In an easy-axis antiferromagnet, a microwave spectrometer measures how fast the sublattices precess, and a magnetometer finds the static field that breaks their antiparallel order. I propose to measure both on one crystal and test whether the first predicts the second. The map below is for a model with two rigid sublattices at zero temperature, $g=2$ and an exchange field $B_E=100$ T, a round number rather than a fit to a material. Each blue curve joins the points where the lower resonance mode has the labelled frequency.

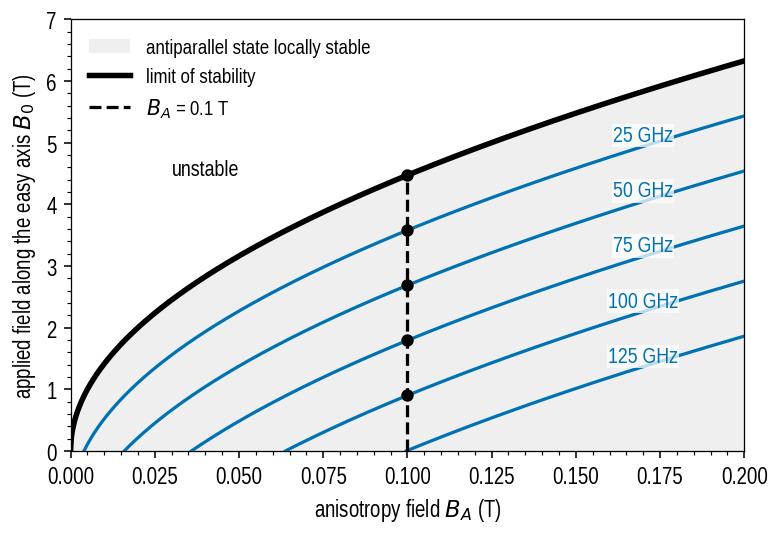

**Why the two should meet.** Climb the dashed line. The dots are evenly spaced, and each step up lowers the frequency by 25 GHz. From the 100 GHz dot, near 0.9 T, to the 25 GHz dot, near 3.6 T, the mode loses 75 GHz in 2.7 T, or about 28 GHz/T. That is the precession rate of a free electron moment, although exchange helps to set the frequency itself. One more step of the same length brings the frequency to zero, and the dot there lies on the black line. The field at which order fails can thus be found from resonances recorded while the order is still intact.

The vertical spacing of the curves is the same at every anisotropy field $B_A$, so the prediction needs neither $B_A$ nor $B_E$.

**Step 1: resonance.** Cool the crystal far below its ordering temperature, since thermal changes of the sublattice moments would alter the slope. Align the easy axis with the field $B_0$. Sweep the field at fixed frequencies of 100, 75, 50 and 25 GHz, fit a straight line through the four resonance fields, and extrapolate to zero frequency. With independent errors of 10 mT in each field, the extrapolated field is uncertain by about 12 mT.

**Step 2: magnetization.** Without microwaves, at the same temperature and alignment, sweep the field up and down through the extrapolated value and record the jump in magnetization.

The black line marks local stability, and the jump may come earlier, once the canted "spin-flop" state has the lower energy. In this model the energies cross at $\sqrt{B_A(2B_E-B_A)}$, whereas stability ends at $\sqrt{B_A(2B_E+B_A)}$. For $B_A=0.1$ T these differ by only 2 mT, well inside the error of step 1.

**How to read the result**

- **Straight line, jump at the extrapolated field:** the softening mode and the loss of antiparallel order share one field scale, as the model requires.
- **Curved line:** the symmetry about the easy axis is broken, by a tilted field or by a second, hard axis in the crystal. Realign and repeat; curvature that survives the best alignment points to the crystal.
- **Straight line, jump clearly lower on the upward sweep:** look at its size. A partial step, completed near the extrapolated field, points to surfaces or regions of weaker anisotropy. If the whole crystal flips early, the energies probably cross earlier than in this model; a higher-order anisotropy term is the first candidate.